# Surface migration length before desorption

Consider a WF$_6$ molecule that is weakly bound to a fluorinated tungsten surface. In the model used here the molecule stays intact, and its adsorption sites form a square net with spacing $a$. It hops between neighbouring sites until it desorbs. The migration length compares these two processes:

$$
L\equiv\sqrt{D\tau}=\frac a2\sqrt{\frac{\nu_m}{\nu_d}}\;\exp\!\left(\frac{E_d-E_m}{2k_BT}\right).
$$

Here $D$ is the surface diffusion coefficient and $\tau$ the mean residence time.

## Premises and conventions

The hop rate and the desorption rate of one molecule are

$$
\Gamma=\nu_m e^{-E_m/k_BT},\qquad k_d=\nu_d e^{-E_d/k_BT}.
$$

$E_m$ and $E_d$ are the activation energies per molecule for migration and desorption, and $\nu_m$ and $\nu_d$ are the prefactors. $\Gamma$ is the **total** hop rate, so each of the four neighbours is reached at the rate $\Gamma/4$. If $w=\Gamma/4$ denotes the rate to one given neighbour, the same length reads $L=a\sqrt{w/k_d}$.

All sites are equivalent, the rates have no memory, and the molecules are so dilute that they move independently. Desorption has the same rate at every site, so survival up to a time $t$ carries no information about the path taken.

Let $\mathbf R(t)$ be the displacement of a molecule that is still adsorbed at time $t$ after its arrival. Displacements in successive time intervals are independent and have zero mean. Their mean squares therefore add, and $\langle R^2\rangle$ grows in proportion to $t$. In two dimensions $D$ is defined by

$$
\langle R^2(t)\rangle=4Dt,\qquad \langle x^2(t)\rangle=2Dt,
$$

where the second relation follows from the equivalence of the $x$ and $y$ axes of the square net.

## First derivation: counting hops along a trajectory

This route finds $D$ and $\tau$ separately and then combines them.

**Diffusion coefficient.** After $N$ hops the displacement is $\mathbf R_N=\sum_{i=1}^{N}\mathbf s_i$, where each $\mathbf s_i$ is one of the four vectors $(\pm a,0)$, $(0,\pm a)$ with probability $1/4$. Squaring and averaging gives

$$
\langle R_N^2\rangle=\sum_{i}\langle s_i^2\rangle+\sum_{i\neq j}\langle\mathbf s_i\cdot\mathbf s_j\rangle .
$$

Each term of the first sum equals $a^2$. Different hops are independent and $\langle\mathbf s_i\rangle=0$, so each term of the second sum vanishes. Hence $\langle R_N^2\rangle=Na^2$.

A molecule that is still adsorbed at time $t$ has made $\Gamma t$ hops on average. Averaging over $N$ then yields

$$
\langle R^2(t)\rangle=\Gamma a^2t .
$$

Comparison with $4Dt$ gives

$$
D=\frac{\Gamma a^2}{4}.
$$

**Residence time.** The probability $S(t)$ that the molecule is still adsorbed obeys $dS/dt=-k_dS$ with $S(0)=1$, so $S=e^{-k_dt}$. The probability density of the desorption time is $-dS/dt=k_de^{-k_dt}$, and its mean is

$$
\tau=\int_0^\infty t\,k_de^{-k_dt}\,dt=\frac1{k_d}.
$$

**Combination.** The two results give

$$
L=\sqrt{D\tau}=\frac a2\sqrt{\frac{\Gamma}{k_d}} .
$$

Inserting the two rates gives the ratio

$$
\frac{\Gamma}{k_d}=\frac{\nu_m}{\nu_d}\exp\!\left(\frac{E_d-E_m}{k_BT}\right).
$$

Its square root halves the exponent, which is the stated result.

## Second derivation: the stationary profile beside a line source

This route counts no hops. It solves a stationary balance on the lattice and reads $L$ from the places where molecules desorb.

**Link between $L$ and the desorption sites.** A molecule desorbs at time $t$ with probability density $k_de^{-k_dt}$. Its mean square displacement along $x$ at desorption is therefore

$$
\langle x^2\rangle_{\rm des}=\int_0^\infty 2Dt\,k_de^{-k_dt}\,dt=2D\tau=2L^2 .
$$

It remains to find $\langle x^2\rangle_{\rm des}$ from the lattice.

**Balance.** Number the columns of sites by $n$, with $x=na$. Molecules arrive at the rate $s$ per site on column $n=0$ and nowhere else. Let $c_n$ be the stationary mean occupation of a site in column $n$. It does not vary along the column, so hops along $y$ cancel in the balance:

$$
0=\frac{\Gamma}{4}\left(c_{n+1}+c_{n-1}-2c_n\right)-k_dc_n+s\,\delta_{n0}.
$$

For $n\neq0$ the trial form $c_n=c_0q^{|n|}$ solves this equation if

$$
q+\frac1q-2=\frac{(1-q)^2}{q}=\frac{4k_d}{\Gamma}.
$$

The two roots are reciprocals of each other. The occupation must vanish far from the source, which selects the root below one:

$$
q=\left(\sqrt{1+\frac{k_d}{\Gamma}}-\sqrt{\frac{k_d}{\Gamma}}\right)^{2}.
$$

The equation at $n=0$ fixes the amplitude through $s=c_0\left[k_d+\tfrac12\Gamma(1-q)\right]$. By the condition on $q$ this equals $k_dc_0(1+q)/(1-q)=k_d\sum_nc_n$, so supply and total desorption balance.

**Second moment.** Column $n$ loses molecules at the rate $k_dc_n$ per site. A desorbing molecule therefore leaves from column $n$ with a probability proportional to $q^{|n|}$. The sums needed are

$$
\sum_{n=-\infty}^{\infty}q^{|n|}=\frac{1+q}{1-q},\qquad
\sum_{n=-\infty}^{\infty}n^2q^{|n|}=\frac{2q(1+q)}{(1-q)^3}.
$$

The second follows from applying $q\,d/dq$ twice to the geometric series. Their ratio, with the condition on $q$, gives

$$
\langle x^2\rangle_{\rm des}=a^2\,\frac{2q}{(1-q)^2}=\frac{a^2\Gamma}{2k_d}.
$$

Setting this equal to $2L^2$ yields $L^2=a^2\Gamma/(4k_d)$. Taking the positive root and inserting the rates gives

$$
L=\frac a2\sqrt{\frac{\nu_m}{\nu_d}}\;\exp\!\left(\frac{E_d-E_m}{2k_BT}\right),
$$

in agreement with the first derivation.

**Decay length of the profile.** Writing $q^{|n|}=e^{-|x|/\lambda}$ defines a decay length

$$
\lambda=\frac{a}{2\,\operatorname{arsinh}\sqrt{k_d/\Gamma}} .
$$

Because $\operatorname{arsinh}z<z$ for $z>0$, $\lambda$ is larger than $L$. Because $\operatorname{arsinh}z/z\to1$ as $z\to0$, the ratio $\lambda/L$ tends to one when $k_d/\Gamma\to0$. In that limit $L$ is also the distance over which the occupation falls by a factor $e$.

## Temperature dependence and a model calculation

With $a$, the prefactors and the activation energies independent of temperature,

$$
\frac{d\ln L}{dT}=-\frac{E_d-E_m}{2k_BT^2}.
$$

The length shrinks on heating if $E_d>E_m$, grows if $E_d<E_m$, and stays constant if the two are equal. For $E_d>E_m>0$ heating raises $D$, but it shortens $\tau$ by a larger factor.

For the model of WF$_6$ on fluorinated tungsten, take these assumed parameters: $a=$ 0.3 nm, $\nu_m=$ 10¹² s$^{-1}$, $\nu_d=$ 10¹³ s$^{-1}$, $E_m=$ 0.15 eV and $E_d=$ 0.45 eV. The formulas above give the following values at two temperatures.

| Quantity | 300 K | 400 K |
|---|---|---|
| $\Gamma$ (s$^{-1}$) | 3.02 × 10⁹ | 1.29 × 10¹⁰ |
| $k_d$ (s$^{-1}$) | 2.76 × 10⁵ | 2.14 × 10⁷ |
| $D$ (cm$^2$ s$^{-1}$) | 6.80 × 10⁻⁷ | 2.90 × 10⁻⁶ |
| $\tau$ (s) | 3.63 × 10⁻⁶ | 4.67 × 10⁻⁸ |
| mean number of hops, $\Gamma/k_d$ | 1.10 × 10⁴ | 602 |
| $L$ (nm) | 15.7 | 3.68 |
| root mean square displacement at desorption, $2L$ (nm) | 31.4 | 7.36 |

The last row follows from $\langle R^2\rangle_{\rm des}=4D\tau=4L^2$. Between the two temperatures $D$ rises by a factor of 4.27, while $\tau$ falls by a factor of 77.6. The migration length falls by the square root of the quotient of these factors, which is 4.27. At 400 K the decay length $\lambda$ exceeds $L$ by the fraction 2.8 × 10⁻⁴.

These lengths belong to the model, since they rest on the assumed parameters.

For $E_d>E_m>0$ heating raises $D$ but shortens $\tau$ by a larger factor, so $L=\sqrt{D\tau}$ shrinks. The figure shows this for the model: $D$, $\tau$ and $L$ are each divided by their value at $T_1=$ 300 K and plotted against temperature, with $E_m=$ 0.15 eV, $E_d=$ 0.45 eV, the spacing and the prefactors held fixed. On the logarithmic scale the curve for $L$ runs midway between the rising curve for $D$ and the more steeply falling curve for $\tau$.

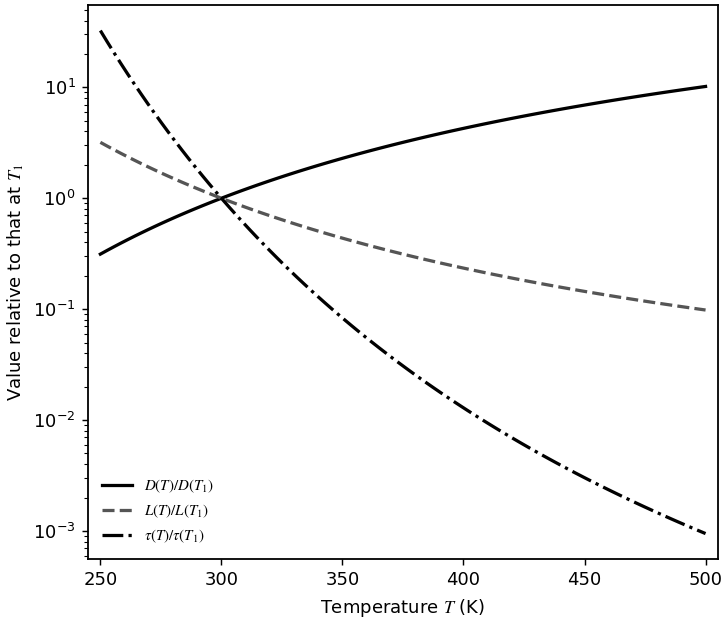

## What each route assumes

Both routes use equivalent sites, independent molecules, memoryless rates and a desorption rate that is the same at every site. Both also take the molecule to leave the surface by desorption alone, without reaction or dissociation.

**The trajectory route** needs hops of equal length $a$ whose directions are uncorrelated and average to zero. These premises remove the cross terms in $\langle R_N^2\rangle$. It uses the mean number of hops in a time $t$, but not the distribution of that number. It needs neither a source nor a stationary state.

**The profile route** needs a steady source that is uniform along a line, a net that extends without bound on both sides, and an occupation that vanishes far from the source. It uses hops between adjacent columns at the rate $\Gamma/4$ in each direction, which makes the balance a three-term recurrence. The definition of $D$ enters through the link $\langle x^2\rangle_{\rm des}=2D\tau$, while the value $D=\Gamma a^2/4$ is not used.

The Arrhenius forms of $\Gamma$ and $k_d$ enter both routes at the last step. Up to that point $L=(a/2)\sqrt{\Gamma/k_d}$ holds for any positive pair of rates that meets the other premises. The sign rule for heating is derived with $a$, the prefactors and the activation energies independent of temperature.